# Upper bake temperature set by uncatalysed deprotection

**Lecturer:** During the post-exposure bake, the protecting ester groups of a chemically amplified resist leave along two paths. The thermal path needs no acid and has the rate constant $k_0=A_0e^{-E_0/RT}$. The catalysed path has the rate constant $k_c=A_cH\,e^{-E_c/RT}$, where $H$ is the number of acid molecules per volume. Energies are molar, $R$ is the gas constant, $T$ is the absolute temperature and $\ln$ is the natural logarithm. The model rests on these premises:

- The temperature is constant during the bake.
- In the exposed region $H$ is uniform and constant in time. In the dark region $H=0$.
- Both paths are first order in the protected groups and run independently.
- The activation energies obey $E_0>E_c>0$, and all prefactors are positive.

**Student:** The thermal path also runs in the exposed region. Does it count there as useful deprotection?

**Lecturer:** It does, because a removed group is removed by either path. We start with that bookkeeping.

## Problem 1: Two paths, two exponents

Find the protected fraction $p$ after a bake time $t$ in the exposed and in the dark region. What share of the groups removed in the exposed region left along the thermal path?

### Solution

**Lecturer:** The rates of the two paths add in the exposed region:

$$\frac{dp}{dt}=-(k_0+k_c)\,p,\qquad p(0)=1 .$$

Both rate constants are fixed in time, so

$$p_{\text{exposed}}=e^{-(k_0+k_c)t},\qquad p_{\text{dark}}=e^{-k_0t}.$$

The fraction removed thermally in the exposed region is

$$\int_0^t k_0\,e^{-(k_0+k_c)u}\,du=\frac{k_0}{k_0+k_c}\left(1-e^{-(k_0+k_c)t}\right).$$

The bracket is the total fraction removed. The thermal share is therefore

$$s=\frac{k_0}{k_0+k_c}.$$

**Student:** A developer responds to the removed fraction. Why should I work with exponents?

**Lecturer:** The exponent is $-\ln p$, which rises steadily with the removed fraction $1-p$. A demand on one is thus a demand on the other. The exponents are also proportional to time, so their ratio, dark to exposed, equals $s$ for every bake time. The ratio of the removed fractions starts at $s$ for short times and tends to 1 for long times, so it depends on when you stop.

## Problem 2: Eliminating the bake time

The bake is stopped when the exposed exponent reaches a prescribed value $L$. Express the dark exponent $D$ at that moment by $L$ and the temperature.

### Solution

**Lecturer:** The stopping rule fixes the time:

$$t=\frac{L}{k_0+k_c}.$$

The dark region has been baked for the same time, so

$$D=k_0t=\frac{L\,k_0}{k_0+k_c}=\frac{L}{1+\rho},\qquad \rho=\frac{k_c}{k_0}=\frac{A_cH}{A_0}\,e^{(E_0-E_c)/RT}.$$

The number $\rho$ is the selectivity of the bake: the catalysed rate divided by the thermal rate.

**Student:** A hotter bake reaches $L$ sooner. The dark region then spends less time on the hotplate. Could that protect it?

**Lecturer:** Two effects compete: a shorter time and a faster thermal reaction. The derivative decides between them.

## Problem 3: The hotter bake loses

Show that $D$ rises with temperature at fixed $L$, and find its limit at high temperature.

### Solution

**Lecturer:** Take the time first. The logarithmic derivative of a sum of rate constants is the mean of their activation energies, weighted by their shares and divided by $RT^2$:

$$\frac{d\ln t}{dT}=-\frac{sE_0+(1-s)E_c}{RT^2}.$$

The thermal rate constant obeys

$$\frac{d\ln k_0}{dT}=\frac{E_0}{RT^2}.$$

Because $D=k_0t$, the two add:

$$\frac{d\ln D}{dT}=\frac{(1-s)(E_0-E_c)}{RT^2}.$$

With $s=D/L$ this becomes

$$\frac{dD}{dT}=\frac{E_0-E_c}{RT^2}\,D\left(1-\frac DL\right)>0 .$$

The sign follows from $E_0>E_c$ and $0<D<L$. The time does shrink, but $k_0$ grows by a larger factor.

**Student:** Does $D$ then climb all the way to $L$?

**Lecturer:** No. For $T\to\infty$ the exponential in $\rho$ tends to 1, which gives

$$D_\infty=\frac{L\,A_0}{A_0+A_cH}<L .$$

This ceiling decides whether an upper temperature exists within the model.

## Problem 4: The temperature bound

The dark exponent may not exceed $\varepsilon>0$. Which temperatures satisfy this when the exposed exponent is $L$?

### Solution

**Lecturer:** If $\varepsilon\ge L$, every temperature passes, because $D<L$. Now let $\varepsilon<L$. The demand $D\le\varepsilon$ reads

$$\frac{L}{1+\rho}\le\varepsilon\quad\Longleftrightarrow\quad\rho\ge\frac L\varepsilon-1 .$$

Insert $\rho$ and take the logarithm. Both sides are positive, so the direction of the inequality stays:

$$\frac{E_0-E_c}{RT}\ge\ln B,\qquad B=\frac{A_0}{A_cH}\left(\frac L\varepsilon-1\right).$$

If $\ln B>0$, multiplying by $T$ and dividing by $\ln B$ gives the result:

$$\boxed{\,T\le T^*=\frac{E_0-E_c}{R\,\ln\!\left[\dfrac{A_0}{A_cH}\left(\dfrac L\varepsilon-1\right)\right]}\,}$$

**Student:** And if the logarithm is zero or negative? The formula would then give me an infinite or a negative temperature.

**Lecturer:** Then you must go back one line. The left side $(E_0-E_c)/RT$ is positive at every temperature, so it exceeds $\ln B\le0$ without any restriction on $T$. This agrees with Problem 3, because $B\le1$ is the same statement as $D_\infty\le\varepsilon$.

**Student:** I would have set $k_ct=L$ and ignored the thermal path in the exposed region. What happens to the $-1$?

**Lecturer:** It disappears. Your time is $L/k_c$, your dark exponent is $L/\rho$, and your condition is $\rho\ge L/\varepsilon$. The logarithm then contains $L/\varepsilon$ in place of $L/\varepsilon-1$. For $\ln B>0$ the larger logarithm gives a lower temperature, so your shortcut is stricter than the model demands.

## Problem 5: Can another bake time rescue a hot bake?

**Student:** You stop exactly at $L$. Suppose I accept any exposed exponent of at least $L$. I am then free to choose the time.

**Lecturer:** Then find all bake times at a given temperature for which the exposed exponent is at least $L$ and the dark exponent is at most $\varepsilon$. Take $\varepsilon<L$ and $\ln B>0$.

### Solution

**Lecturer:** The exposed region sets a shortest time and the dark region sets a longest one:

$$t_{\min}=\frac{L}{k_0+k_c}\;\le\;t\;\le\;t_{\max}=\frac{\varepsilon}{k_0}.$$

A suitable time exists if and only if $t_{\min}\le t_{\max}$. Multiplied by $k_0$, this is $Lk_0/(k_0+k_c)\le\varepsilon$, the condition of Problem 4. Above $T^*$ the interval is empty, and no bake time satisfies both demands.

**Student:** What remains at $T^*$ itself?

**Lecturer:** A single time $t^*$. There $(k_0+k_c)t^*=L$ and $k_0t^*=\varepsilon$. Subtracting the second equation from the first gives

$$t^*=\frac{L-\varepsilon}{k_c(T^*)}.$$

## Problem 6: What moves the bound?

Take $\varepsilon<L$ and $\ln B>0$. Find how $T^*$ responds to the acid concentration, to the dark allowance and to the thermal activation energy, each varied alone.

### Solution

**Lecturer:** Write the bound as a reciprocal:

$$\frac1{T^*}=\frac{R}{E_0-E_c}\left[\ln\frac{A_0}{A_c}+\ln\!\left(\frac L\varepsilon-1\right)-\ln H\right].$$

Because $d(1/T^*)=-dT^*/T^{*2}$, the acid enters as

$$\frac{\partial T^*}{\partial\ln H}=\frac{RT^{*2}}{E_0-E_c}.$$

For the allowance, $\ln(L/\varepsilon-1)$ has the derivative $-L/(L-\varepsilon)$ with respect to $\ln\varepsilon$, so

$$\frac{\partial T^*}{\partial\ln\varepsilon}=\frac{RT^{*2}}{E_0-E_c}\,\frac{L}{L-\varepsilon}.$$

The thermal activation energy enters the bound linearly:

$$\frac{\partial T^*}{\partial E_0}=\frac{T^*}{E_0-E_c}.$$

**Student:** More acid raises an upper limit? I expected more acid to demand a gentler bake.

**Lecturer:** In this model the acid sits in the exposed region alone. More of it shortens the time to reach $L$ and leaves $k_0$ unchanged. The dark exponent at a given temperature falls, and the bound moves up.

**Student:** And what does a thermally stable ester gain me, apart from a higher number on the hotplate?

**Lecturer:** Time. Raise $E_0$ and keep the other parameters. Then $T^*$ rises, $k_c(T^*)$ rises with it because $E_c>0$, and $t^*=(L-\varepsilon)/k_c(T^*)$ falls. We can now put numbers to that.

## Problem 7: A tertiary ester ArF resist with high thermal stability

A model resist carries tertiary ester groups, and exposure with an ArF laser releases its acid. Its kinetic parameters are assumed:

| Assumed parameter | Value | Unit |
|---|---|---|
| $A_0$ | 10¹⁵ | s⁻¹ |
| $E_0$ | 150 | kJ/mol |
| $A_c$ | 10⁻⁸ | cm³/s |
| $E_c$ | 100 | kJ/mol |
| $H$ | 10¹⁹ | cm⁻³ |

The process demands $L=$ 3 and $\varepsilon=$ 0.02. Find the upper bake temperature and the bake time there. Examine the bake at 410 K and at 430 K. Then compare with a less stable ester of assumed $E_0=$ 145 kJ/mol and otherwise equal parameters.

### Solution

**Student:** First I translate the demands. The exposed region keeps 4.98 % of its protecting groups, and the dark region may lose 1.98 %.

**Lecturer:** Good. Now test the logarithm before you use the formula.

**Student:** The argument is $B=$ 1.49 × 10⁶. It exceeds 1, so a bound exists. With $E_0-E_c=$ 50 kJ/mol and $\ln B=$ 14.21, I get

$T^*=$ 423.1 K, or 149.9 °C.

**Lecturer:** Check it with the rate constants.

**Student:** At $T^*$ the thermal rate constant is $k_0=$ 3.02 × 10⁻⁴ s⁻¹ and the catalysed one is $k_c=$ 0.0450 s⁻¹. The bake time is $t^*=$ 66.2 s. The product $k_0t^*$ is 0.0200, which returns the dark allowance.

**Lecturer:** Now the two other temperatures. Use the time limits of Problem 5.

**Student:** I find:

| $T$ (K) | $t_{\min}$ (s) | $t_{\max}$ (s) | Suitable bake time |
|---|---|---|---|
| 410 | 164 | 258 | exists |
| 430 | 41.8 | 33.3 | none |

At 430 K the dark region uses up its allowance before the exposed region reaches $L$.

The longest time allowed by the dark region falls more steeply with temperature than the shortest time needed by the exposed region, and the two curves cross at $T^*$, where only $t^*=$ 66.2 s remains. Both time limits are plotted for the stable ester, with $L=$ 3, $\varepsilon=$ 0.02 and $H=$ 10¹⁹ cm⁻³ held fixed. Suitable bake times lie between the curves to the left of the crossing; to its right there are none.

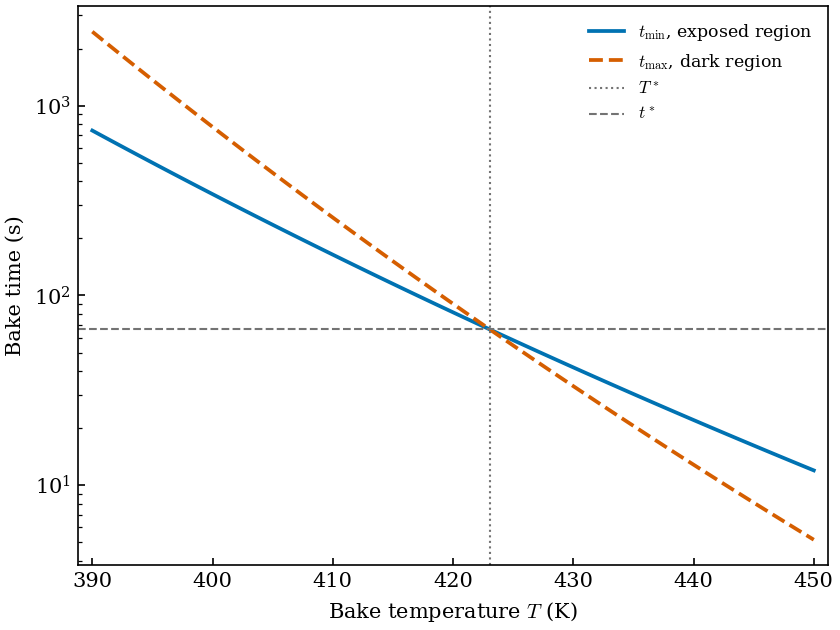

**Lecturer:** And your shortcut without the $-1$?

**Student:** It gives 422.9 K, which is 0.20 K below the bound of the model.

**Lecturer:** Next, suppose the exposed region holds half the acid.

**Student:** Then $B$ doubles and the bound falls to 403.4 K. If I keep the acid and halve $\varepsilon$ instead, $L/\varepsilon-1$ becomes $2L/\varepsilon-1$. That is more than twice its old value, so the bound falls slightly further, to 403.31 K.

**Lecturer:** Finish with the less stable ester.

**Student:** $B$ does not contain $E_0$, so the logarithm stays. The bound scales with $E_0-E_c$ and falls to 380.8 K. The bake time at that bound is 1560 s, against 66.2 s for the stable ester.

**Lecturer:** So within this model, an extra 5 kJ/mol of thermal activation energy raises the permitted bake temperature by 42.3 K and divides the bake time at the bound by 23.5. Both bakes deliver the same exposed exponent and the same dark exponent.